# Why does the sign of $\nabla^2V$ fix the order of the levels $(n_r+1,l)$ and $(n_r,l+1)$?

**Question.** In a Coulomb potential the 2s and 2p levels coincide. For a donor in a doped semiconductor, whose Coulomb attraction is screened, I am told that 2s must lie below 2p because the Laplacian of the potential is negative for $r>0$, and that a positive Laplacian gives the opposite order. How is this proved for all $n_r$ and $l$, and how large is the splitting in a concrete model?

---

**Answer.** The proof has two parts. The sign of $\nabla^2V$ fixes the curvature of the logarithm of one nodeless radial function. A factorisation of the radial Hamiltonian then carries that sign over to all the levels.

## Premises and statement

Units are chosen so that $\hbar^2/2m=1$. The reduced radial function $u=rR$ obeys

$$H_lu=-u''+\left[\frac{l(l+1)}{r^2}+V(r)\right]u=Eu ,\qquad u\sim r^{l+1}\ \ (r\to0).$$

The potential is twice continuously differentiable for $r>0$, $rV$ is bounded as $r\to0$, and $V$ tends at infinity to a limit $V_\infty$, finite or $+\infty$. Levels are the eigenvalues below $V_\infty$. $E(n_r,l)$ denotes the level whose $u$ has $n_r$ nodes in $r>0$.

**Theorem.**

- If $\nabla^2V>0$ for all $r>0$ and $(n_r+1,l)$ is a level, then $(n_r,l+1)$ is a level and $E(n_r+1,l)>E(n_r,l+1)$.
- If $\nabla^2V<0$ for all $r>0$ and $(n_r,l+1)$ is a level, then $(n_r+1,l)$ is a level and $E(n_r+1,l)<E(n_r,l+1)$.

In both cases $H_l$ has a nodeless ground state. In the first case this follows because a higher level exists. In the second, the bound state of $H_{l+1}$ has a lower mean energy in $H_l$, since the centrifugal term is smaller, so $H_l$ has a level below $V_\infty$. Let $u>0$ be this ground state and $E_0=E(0,l)$.

## Step 1: an equation for the logarithmic slope

Write $u=r^{l+1}f$ and $g=-f'/f$, so that $u'/u=(l+1)/r-g$. Inserting this in $u''/u=(u'/u)'+(u'/u)^2$ gives

$$g'=g^2-\frac{2(l+1)}{r}\,g+E_0-V. \tag{1}$$

Differentiate (1), multiply by $u^2$ and use $(u^2)'=2u^2[(l+1)/r-g]$. The terms in $g'$ cancel, leaving

$$(u^2g')'=\frac{u^2}{r^2}\left[2(l+1)g-r^2V'\right]. \tag{2}$$

Let $\sigma=\pm1$ be the sign of $\nabla^2V=(r^2V')'/r^2$, and define

$$p=\sigma u^2g',\qquad k=\sigma\left[2(l+1)g-r^2V'\right].$$

Then (2) and the derivative of $k$ read

$$p'=\frac{u^2}{r^2}\,k,\qquad k'=\frac{2(l+1)}{u^2}\,p-r^2\,|\nabla^2V| . \tag{3}$$

Hence $k'<0$ wherever $p\le0$.

## Step 2: behaviour of $p$ at the two ends

**Near the origin.** The radial equation is equivalent to $(r^{2l+2}f')'=r^{2l+2}(V-E_0)f$. Since $f$ tends to a positive constant and $|V-E_0|\le C/r$, integration from 0 bounds $|r^{2l+2}f'|$ by a constant times $r^{2l+2}$. So $g$ is bounded, (1) gives $g'=O(1/r)$, and $p=O(r^{2l+1})\to0$.

**Towards infinity.** Eliminating $g$ from (1) gives

$$u^2g'=u'^2+(E_0-V)u^2-\frac{(l+1)^2}{r^2}u^2 .$$

A bound state has finite kinetic and potential energy, so each term is integrable over $r>1$, and so is $p$.

## Step 3: $\sigma g'>0$ everywhere

Suppose $p(r_1)<0$. Let $(a,b)$ be the largest interval around $r_1$ on which $p<0$.

1. Since $p\to0$ as $r\to a$, the mean value theorem gives a point in $(a,r_1)$ with $p'<0$, and there $k<0$.
2. On $(a,b)$ we have $k'<0$, so $k$ stays negative from that point up to $b$.
3. Hence $p$ decreases on $[r_1,b)$ and stays at or below $p(r_1)<0$.

If $b$ is finite, this contradicts $p(b)=0$. If $b=\infty$, it contradicts the integrability of $p$. So $p\ge0$.

Suppose now $p(r_1)=0$. This is a minimum, so $p'(r_1)=0$ and $k(r_1)=0$, while (3) gives $k'(r_1)<0$. Just beyond $r_1$, $k<0$ and $p$ becomes negative, which has been excluded. Therefore

$$\sigma g'(r)>0\quad\text{for all } r>0. \tag{4}$$

## Step 4: the partner Hamiltonian

Let $W=-u'/u=g-(l+1)/r$, and let $A$ be the closure of $d/dr+W$ on smooth functions with compact support in $r>0$. On such functions $A^\dagger=-d/dr+W$, and

$$A^\dagger A=-\frac{d^2}{dr^2}+W^2-W'=H_l-E_0,\qquad AA^\dagger=-\frac{d^2}{dr^2}+W^2+W'=H_l-E_0+2W'.$$

The operator $A^\dagger A$ is the Friedrichs extension, which has the regular behaviour $u\sim r^{l+1}$ required above. With $2W'=2g'+2(l+1)/r^2$ and $l(l+1)+2(l+1)=(l+1)(l+2)$,

$$\tilde H\equiv AA^\dagger+E_0=H_{l+1}+2g'. \tag{5}$$

If $A^\dagger Av=\lambda v$ with $\lambda\neq0$, then $AA^\dagger(Av)=\lambda Av$, and the converse holds in the same way. More generally, $A^\dagger A$ and $AA^\dagger$ have the same spectrum apart from zero.

Zero itself is not an eigenvalue of $AA^\dagger$: it would require $A^\dagger\phi=0$, so $\phi\propto1/u$. This function is not square-integrable at the origin, where it grows as $r^{-l-1}$. Nor is it at infinity, because the Cauchy–Schwarz inequality gives $(\int dr)^2\le\int u^2dr\int u^{-2}dr$. By Weyl's limit-point criterion, the same fact makes the self-adjoint form of $\tilde H$ unique.

So $\tilde H$ has lost the level $E_0$ and kept the others. Counting from zero, its level number $n_r$ is $E(n_r+1,l)$.

## Step 5: comparison by min-max

By (4) and (5), $\tilde H$ is larger than $H_{l+1}$ for $\sigma=+1$ and smaller for $\sigma=-1$. Both are bounded below, have compactly supported smooth functions as a form core, and have their essential spectrum, if any, starting at $V_\infty$. The bound states of the larger operator therefore lie in the form domain of the smaller one.

Take the span of the lowest $n_r+1$ bound states of the larger operator. For each normalised $\phi$ in it, the mean energy in the smaller operator is lower by $2\int|g'|\phi^2dr>0$. The span has finite dimension, so the maximum over its normalised states is attained and lies strictly below level $n_r$ of the larger operator. By the min-max principle, the smaller operator has a level number $n_r$, and it lies strictly lower. For $\sigma=+1$ this says $E(n_r,l+1)<E(n_r+1,l)$. For $\sigma=-1$ it says $E(n_r+1,l)<E(n_r,l+1)$. $\blacksquare$

**Boundary case.** If $\nabla^2V=0$ for $r>0$, then $V=V_\infty-K/r$. For $K>0$ the ground state is $u=r^{l+1}e^{-Kr/(2l+2)}$, so $g$ is constant, $\tilde H=H_{l+1}$, and the two levels coincide.

## Numerical illustration: a screened donor

Take a model semiconductor with one isotropic parabolic band and linearised Thomas–Fermi screening, now in ordinary units:

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}\,e^{-r/\lambda},\qquad \nabla^2V=\frac{V}{\lambda^2}<0\quad(r>0).$$

The assumed parameters are an effective mass of 0.25 free-electron masses, $\varepsilon_r=$ 10 and $\lambda=$ 20 nm. The natural scales are

$$a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad \mathcal R=\frac{\hbar^2}{2m^*a^2},$$

that is, $a=$ 2.12 nm and $\mathcal R=$ 34.0 meV. With $x=r/a$ and $\delta=a/\lambda=$ 0.106, the radial operator in units of $\mathcal R$ is

$$-\frac{d^2}{dx^2}+\frac{l(l+1)}{x^2}-\frac{2e^{-\delta x}}{x}.$$

I diagonalise it in the eight functions $x^{\mu}e^{-x/2}$, $\mu=l+1,\dots,l+8$. For two of them, with exponents $\mu,\nu$ and $s=\mu+\nu$, the overlap and Hamiltonian elements are

$$S_{\mu\nu}=\Gamma(s+1),\qquad H_{\mu\nu}=[\mu\nu+l(l+1)]\,\Gamma(s-1)-\tfrac14\Gamma(s+1)-\frac{2\,\Gamma(s)}{(1+\delta)^s}.$$

| Level | $(n_r,l)$ | $E/\mathcal R$ | $E$ (meV) |
|---|---|---|---|
| 2s | $(1,0)$ | −0.0937 | −3.19 |
| 2p | $(0,1)$ | −0.0863 | −2.93 |

Six functions instead of eight change each energy by less than one part in $10^3$ and the splitting by less than one part in $10^2$. For $\delta=0$ the same matrices give $-\tfrac14\mathcal R$ for both levels.

In this model the 2s level lies below the 2p level by **0.253 meV**, the order the theorem requires for a negative Laplacian.

The 2s level is compared with the 2p level as the screening length $\lambda$ varies, with the effective mass fixed at 0.25 free-electron masses and $\varepsilon_r=$ 10. The 2s level stays below the 2p level over the whole range shown. The gap narrows as $\lambda$ grows and the potential approaches the Coulomb form, for which the two levels coincide.

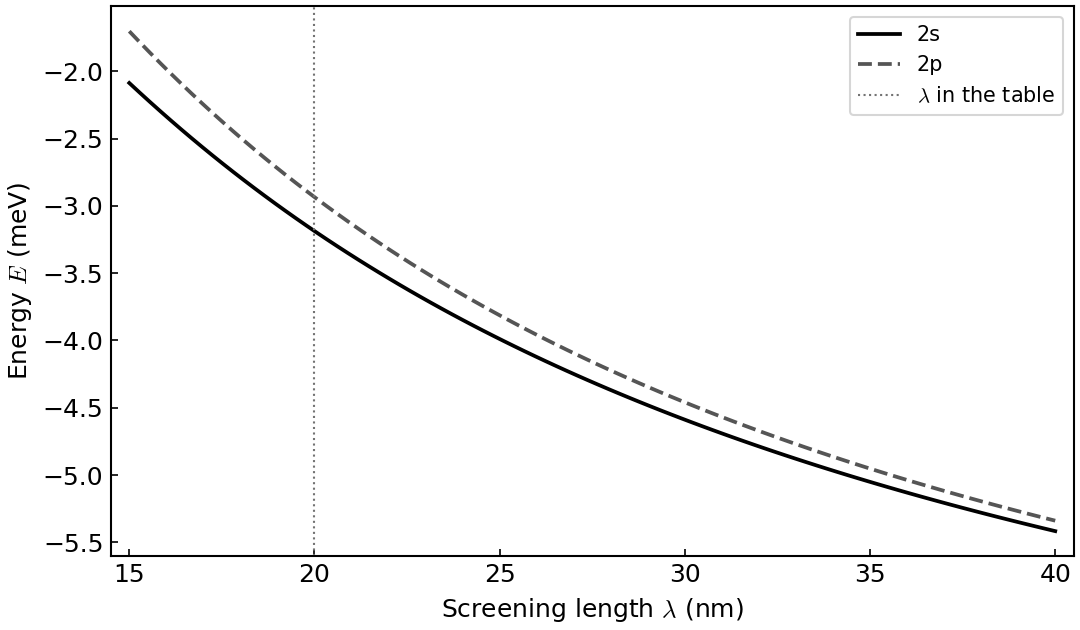

